Take the lowest valence band of a diamond-type crystal, in a nearest-neighbour tight-binding model with one s and three p orbitals on each of two identical atoms. How far does bonding pull this band below the free-atom s level?

Along Γ–X, write $x$ for $k_x$ in units of $2\pi/a$. The Bloch phases of the four bonds add up to $\cos(\pi x/2)$ for s–s and p–p coupling and to $\sin(\pi x/2)$ for s–p coupling. By symmetry, the in-phase s combination meets just one p combination, so the problem is two levels and a coupling (in eV):

- s level: $E_s - 11.39\cos(\pi x/2)$
- p level: $E_p + 2.76\cos(\pi x/2)$, with $E_p - E_s = 7.65$
- coupling: $7.08\sin(\pi x/2)$

The curves show what each term adds when switched on in the order s–s, s–p, p–p.

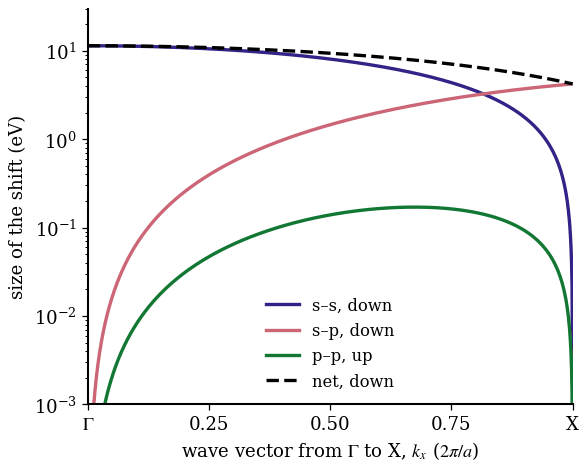

**s–s.** This term acts directly on the s level, so the dark blue curve is the bare cosine. It starts at its full 11.39 eV, and the logarithmic axis turns its linear zero at X into a plunge.

**s–p.** At Γ the sine vanishes, and s and p cannot mix. Close by, level repulsion gives coupling² over separation, hence a shift growing as $x^2$. At the 0.25 tick the salmon curve has reached only about 0.4 eV, some 4% of the dark blue one. Towards X the coupling grows while the levels approach each other. At X itself only the atomic separation remains:

$$\sqrt{3.825^2+7.08^2}-3.825\approx 4.2\ \text{eV}.$$

That is where salmon and dashed meet: the whole remaining shift is s–p mixing. The handover between the two large terms is the crossing of dark blue and salmon, and only to its right does s–p lead.

**p–p.** This term never touches the s level directly. It raises the p partner, which weakens the repulsion and lets the band rise slightly. To first order, the rise is the band's p weight times $2.76\cos(\pi x/2)$. The weight vanishes at Γ and the cosine at X, so the green curve must have a maximum between them.

Near Γ, green and salmon both go as $x^2$, so they run a fixed vertical distance apart. Their ratio is the p-level rise over the full s–p separation, $2.76/(7.65+11.39+2.76)\approx 0.13$.

Now compare the green maximum with the dashed curve directly above it: the ratio is about 2%. For this band, then, p–p coupling is a small correction all the way from Γ to X, because its two factors are never large together. Near Γ the p level moves by nearly the full 2.76 eV, but the band is almost pure s. Near X the band is about one-quarter p, but the cosine has all but switched the p–p term off. At the green maximum the p weight is still only about 13%, and the cosine has halved the p-level rise.